# Critical stored energy for polymorphous melting and amorphisation

## What I compare, and the conventions

My system is a model ordered silicide contact film, $\mathrm{M_3Si}$, charged with hydrogen. M stands for an unspecified metal. I want the smallest frozen-in excess Gibbs energy that makes the crystal unstable to an amorphous phase of the same composition.

All energies and entropies are per host atom, where a host atom is M or Si. Hydrogen is counted separately as $x$ atoms per host atom. Subscript c means crystal, and subscript a means the amorphous phase: liquid above $T_g$, glass below it. "Unstable" means that conversion at fixed temperature and pressure lowers the Gibbs energy. Rates and nucleation barriers do not enter.

My premises are these.

1. **Polymorphous change.** The film is closed, pressure is fixed, and M, Si and H do not partition between phases. I compare homogeneous bulk phases, so no crystal/amorphous interface energy appears.
2. **Host phases.** The perfect, hydrogen-free crystal and its liquid have equal Gibbs energies at $T_m$, where the enthalpy of melting is $\Delta H_m>0$. Between $T_g$ and $T_m$ the liquid's heat capacity exceeds the crystal's by a constant $\Delta C\ge 0$.
3. **Glass.** The liquid freezes at one temperature $T_g$, with enthalpy and entropy continuous there. Below $T_g$, glass and crystal have equal heat capacities. The residual entropy of the glass is included in its Gibbs energy.
4. **Frozen excess.** Defects, boundaries or chemical disorder in the crystal are immobile. They add $g_d(T)=h_d-Ts_d$ with constant $h_d$ and $s_d$. The amorphous phase keeps no memory of them.
5. **Hydrogen.** Both phases offer the same number of hydrogen sites per host atom. Each phase has one site energy, independent of $x$ and of the frozen excess, and the hydrogen vibrational terms are equal in the two phases. Hydrogen leaves $T_g$ unchanged.

Because premise 4 may include configurational entropy in $s_d$, the frozen crystal and the glass are treated alike: both carry their residual entropy.

## Step 1: the price of the amorphous phase

For the hydrogen-free host without frozen excess I define

$$D(T)=G_a(T)-G_c(T),\qquad \Delta S(T)=S_a(T)-S_c(T).$$

At fixed pressure and composition $\partial G/\partial T=-S$ for each phase, so

$$\frac{dD}{dT}=-\Delta S(T).$$

Premise 2 gives $D(T_m)=0$. Integrating from $T$ up to $T_m$,

$$D(T_m)-D(T)=-\int_T^{T_m}\Delta S(T')\,dT'
\quad\Longrightarrow\quad
D(T)=\int_T^{T_m}\Delta S(T')\,dT'. \tag{1}$$

If $\Delta S>0$ over the interval, then $D>0$ below $T_m$: the perfect crystal is stable there against the amorphous phase, and $D$ is the energy that a frozen excess has to supply.

## Step 2: the melting temperature of a crystal with frozen excess

The frozen crystal has Gibbs energy $G_c+g_d$. The amorphous phase is unchanged, by premise 4. The cost of conversion is therefore

$$F(T)=G_a-(G_c+g_d)=D(T)-g_d(T).$$

The crystal is unstable where $F<0$. The two phases balance at $T^*$, where $F=0$:

$$g_d(T^*)=\int_{T^*}^{T_m}\Delta S(T')\,dT'. \tag{2}$$

To see on which side of $T^*$ the crystal survives, I differentiate:

$$\frac{dF}{dT}=-\left[\Delta S(T)-s_d\right].$$

Suppose $\Delta S(T)>s_d$ throughout the range considered. Then $F$ falls strictly with temperature, so (2) has at most one solution. Below $T^*$ the crystal is stable against the amorphous phase, and above $T^*$ it is unstable.

For a film held at $T_p$ this gives two equivalent statements whenever $T^*$ exists:

$$T^*<T_p\quad\Longleftrightarrow\quad g_d(T_p)>D(T_p). \tag{3}$$

So amorphisation at $T_p$ is polymorphous melting whose balance temperature has been pushed below $T_p$. The inequality on the right also decides stability when (2) has no solution in the range, because it is simply $F(T_p)<0$.

## Step 3: evaluating the integral down to the glass transition

At $T_m$, equality of Gibbs energies gives $\Delta H_m=T_m\Delta S_m$, hence $\Delta S_m=\Delta H_m/T_m$. With $d\Delta S/dT=\Delta C/T$, for $T_g\le T\le T_m$,

$$\Delta S(T)=\Delta S_m-\int_T^{T_m}\frac{\Delta C}{T'}dT'
=\Delta S_m-\Delta C\ln\frac{T_m}{T}. \tag{4}$$

To integrate this I need

$$\int_T^{T_m}\ln\frac{T_m}{T'}\,dT'
=\left[T'\ln\frac{T_m}{T'}+T'\right]_T^{T_m}
=T_m-T-T\ln\frac{T_m}{T}.$$

Equation (1) then becomes

$$D(T)=\Delta S_m(T_m-T)-\Delta C\left[T_m-T-T\ln\frac{T_m}{T}\right],
\qquad T_g\le T\le T_m. \tag{5}$$

I write $D_g=D(T_g)$ and $\Delta S_g=\Delta S(T_g)$. The excess needed at the glass transition itself is $D_g$, the entropy integral taken from $T_g$ to $T_m$.

## Step 4: a film held below the glass transition

Below $T_g$ the heat capacities are equal, so $\Delta S$ stays at $\Delta S_g$. Splitting (1) at $T_g$,

$$D(T_p)=\int_{T_g}^{T_m}\Delta S\,dT'+\int_{T_p}^{T_g}\Delta S_g\,dT'
=D_g+\Delta S_g(T_g-T_p),\qquad T_p\le T_g. \tag{6}$$

The second term matters for the criterion. The integral from $T_g$ alone is the threshold at $T_p=T_g$. It remains the threshold at lower temperature if $\Delta S_g=0$. If $\Delta S_g>0$, a colder film needs a larger stored energy.

## Step 5: the shift caused by hydrogen

Let the site energies of hydrogen be $e_c$ and $e_a$, and define $w=e_c-e_a$. Positive $w$ means that hydrogen has the lower energy in the amorphous phase. Let $s_H(x)$ be the configurational entropy of hydrogen per host atom. It is the same function in both phases, because the number of sites is the same. Leaving out the equal vibrational terms, the hydrogen contributions are

$$xe_c-Ts_H(x)\quad\text{in the crystal},\qquad
xe_a-Ts_H(x)\quad\text{in the amorphous phase}.$$

In the difference, amorphous minus crystal, the entropy cancels and $-xw$ remains. The critical stored energy of the charged film is therefore

$$\boxed{\,g_{\rm crit}(T_p,x)=D(T_p)-xw\,} \tag{7}$$

and a frozen crystal is unstable when $g_d(T_p)>g_{\rm crit}(T_p,x)$.

The hydrogen term acts like a constant frozen excess $xw$. A charged crystal with no other excess converts at the temperature $T_H$ that satisfies

$$D(T_H)=xw. \tag{8}$$

In the next step I take $g_{\rm crit}>0$, so that the charged crystal without defects is stable at $T_p$.

## Step 6: three ways to store the energy

I take each kind of excess alone.

### Random point defects

Let a fraction $c$ of the host sites carry one defect each: the atom has moved to one designated interstitial position beside its site. This conserves composition. I assign every defect the same energy $E_d$, independent of $c$ and temperature, and place the defects at random.

For $N$ sites with $cN$ defects the number of arrangements is $N!/[(cN)!\,(N-cN)!]$. Stirling's formula at large $N$ gives the entropy per site

$$k_B\sigma(c),\qquad \sigma(c)=-c\ln c-(1-c)\ln(1-c). \tag{9}$$

The stored Gibbs energy is $g_d(c)=cE_d-k_BT_p\sigma(c)$, and the critical fraction $c^*$ satisfies

$$c^*E_d-k_BT_p\sigma(c^*)=g_{\rm crit}. \tag{10}$$

If the entropy is left out, this reduces to

$$c_0=\frac{g_{\rm crit}}{E_d}. \tag{11}$$

I can order the two values. For $E_d>g_{\rm crit}$, the function $g_d(c)$ starts at $0$, ends at $E_d$, and is convex because

$$\frac{d^2g_d}{dc^2}=\frac{k_BT_p}{c(1-c)}>0 .$$

A convex function that starts below the level $g_{\rm crit}$ and ends above it crosses that level once. At $c_0$ it equals $g_{\rm crit}-k_BT_p\sigma(c_0)$, which is still below the level. Hence $c^*>c_0$: the ratio in (11) is a lower bound on the critical defect fraction.

### Grain boundaries

Take cubic grains of edge $d$ that fill space. Each cube has area $6d^2$, and each face is shared by two grains, so the boundary area per volume is

$$\frac{6d^2/2}{d^3}=\frac{3}{d}.$$

Let $\gamma$ be the excess Gibbs energy per boundary area at $T_p$, equal for all boundaries and independent of $d$. Let $\Omega$ be the crystal volume per host atom. The stored energy per host atom is $3\gamma\Omega/d$. Setting it equal to the threshold gives

$$d^*=\frac{3\gamma\Omega}{g_{\rm crit}}. \tag{12}$$

Grains with $d<d^*$ store more than the threshold, so the film is then unstable to the amorphous phase.

### Chemical disorder

Let the host atoms occupy a face-centred cubic lattice with the $\mathrm{L1_2}$ order, in which every Si atom has 12 M neighbours. I count nearest-neighbour pair energies $\varepsilon_{\rm MM}$, $\varepsilon_{\rm SiSi}$ and $\varepsilon_{\rm MSi}$. There are 6 bonds per site.

In the ordered crystal, the Si sites are one quarter of all sites and each supplies 12 M–Si bonds. That makes 3 M–Si bonds per site. The other 3 bonds are M–M.

In the fully disordered crystal each site holds Si with probability $1/4$, independently of its neighbours. The bonds per site are

$$\text{M–M: }6\cdot\frac{9}{16}=\frac{27}{8},\qquad
\text{M–Si: }6\cdot\frac{6}{16}=\frac94,\qquad
\text{Si–Si: }6\cdot\frac1{16}=\frac38 .$$

Subtracting the ordered counts gives the disordering energy

$$h_o=\frac38V,\qquad V=\varepsilon_{\rm MM}+\varepsilon_{\rm SiSi}-2\varepsilon_{\rm MSi}. \tag{13}$$

The entropy gained is $s_o=k_B\sigma(1/4)$ from (9). Vibrational and volume differences between the ordered and disordered crystals are excluded from this model. Complete disorder makes the crystal unstable when

$$g_o(T_p)=\frac38V-k_BT_p\,\sigma(1/4)>g_{\rm crit}(T_p,x). \tag{14}$$

## Numerical illustration: the hydrogen-charged silicide film

I hold the film at 300 K with 0.2 hydrogen atoms per host atom. The remaining inputs are assumed parameters of the model film.

| Assumed parameter | Value |
|---|---|
| $T_m$ | 1600 K |
| $T_g$ | 800 K |
| $\Delta H_m$ | 160 meV |
| $\Delta C$ | 0.04 meV/K |
| $w$ | 100 meV |
| $E_d$ | 2 eV |
| $\gamma$ | 1 J/m² |
| $\Omega$ | 15 Å³ |
| $V$ | 300 meV |

**Threshold.** The entropy of melting is $\Delta S_m=$ 0.100 meV/K. Equation (4) gives $\Delta S_g=$ 0.0723 meV/K, and (5) gives $D_g=$ 70.2 meV. Cooling the glass to the holding temperature adds 36.1 meV by (6), so $D(T_p)=$ 106 meV.

Hydrogen supplies $xw=$ 20.0 meV. The charged film therefore has

$g_{\rm crit}=$ 86.3 meV per host atom.

With hydrogen as the sole excess, (8) gives $T_H=$ 1394 K. This lies below $T_m$ and above $T_p$, so the charged crystal without further excess is stable at the holding temperature.

**Critical defect content and grain size.** Equations (10) to (12) give the following values. The hydrogen-free column uses the same parameters with $x=0$.

| Quantity | Hydrogen-free | Charged |
|---|---|---|
| Threshold (meV per host atom) | 106 | 86.3 |
| $c_0$, without mixing entropy (percent) | 5.32 | 4.32 |
| $c^*$, with mixing entropy (percent) | 5.59 | 4.56 |
| $d^*$ (nm) | 2.64 | 3.25 |

Charging lowers the threshold. It thereby lowers the defect fraction needed and raises the grain size at which the crystal becomes unstable.

**Disorder.** Equation (13) gives $h_o=$ 112 meV. The entropy term at $T_p$ is 14.5 meV, leaving $g_o=$ 98.0 meV. This lies between the two thresholds:

$$g_{\rm crit}(T_p,x)<g_o(T_p)<D(T_p).$$

The hydrogen-free film can thus be fully disordered at $T_p$ and remain stable against the glass. Its balance temperature follows from (2) and (6). Below $T_g$ both sides are linear in temperature:

$$D_g+\Delta S_g(T_g-T^*)=h_o-T^*s_o
\quad\Longrightarrow\quad
T^*=\frac{D_g+\Delta S_gT_g-h_o}{\Delta S_g-s_o}.$$

The result is $T^*=$ 651 K, between $T_p$ and $T_g$, so the linear branch was the right one. The monotonicity condition of Step 2 also holds, since $s_o=$ 0.0485 meV/K is smaller than $\Delta S_g$, and (4) makes $\Delta S$ no smaller above $T_g$.

In the charged film the same complete disorder exceeds the threshold by 11.6 meV per host atom. The conversion cost is already negative at $T_p$ and falls further on heating. With the disorder frozen, the charged crystal is therefore unstable to the amorphous phase at every temperature from $T_p$ to $T_m$. In this model, hydrogen and chemical disorder together cross a threshold that neither crosses alone at $T_p$.

The energy stored by complete disorder is compared with the hydrogen-free and charged thresholds in the figure, for holding temperatures from 300 K up to $T_g$, with $V=$ 300 meV, $w=$ 100 meV and $x=$ 0.2 in the charged film. The disorder curve crosses the hydrogen-free threshold at $T^*=$ 651 K, but lies above the charged threshold over the whole range.

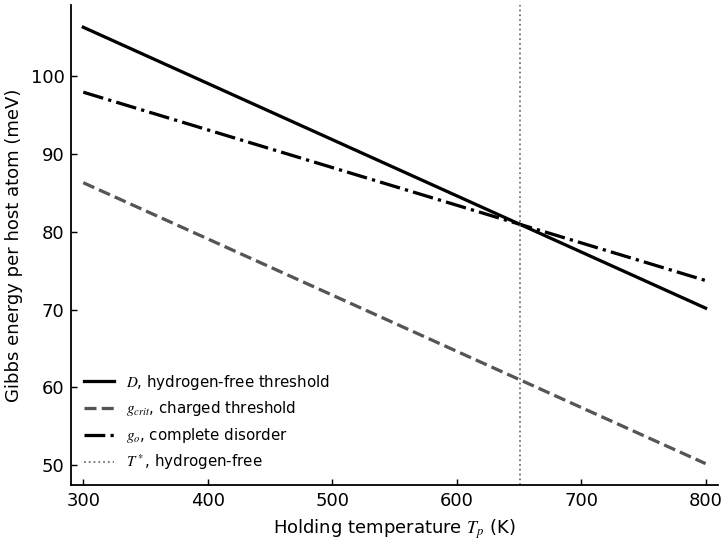

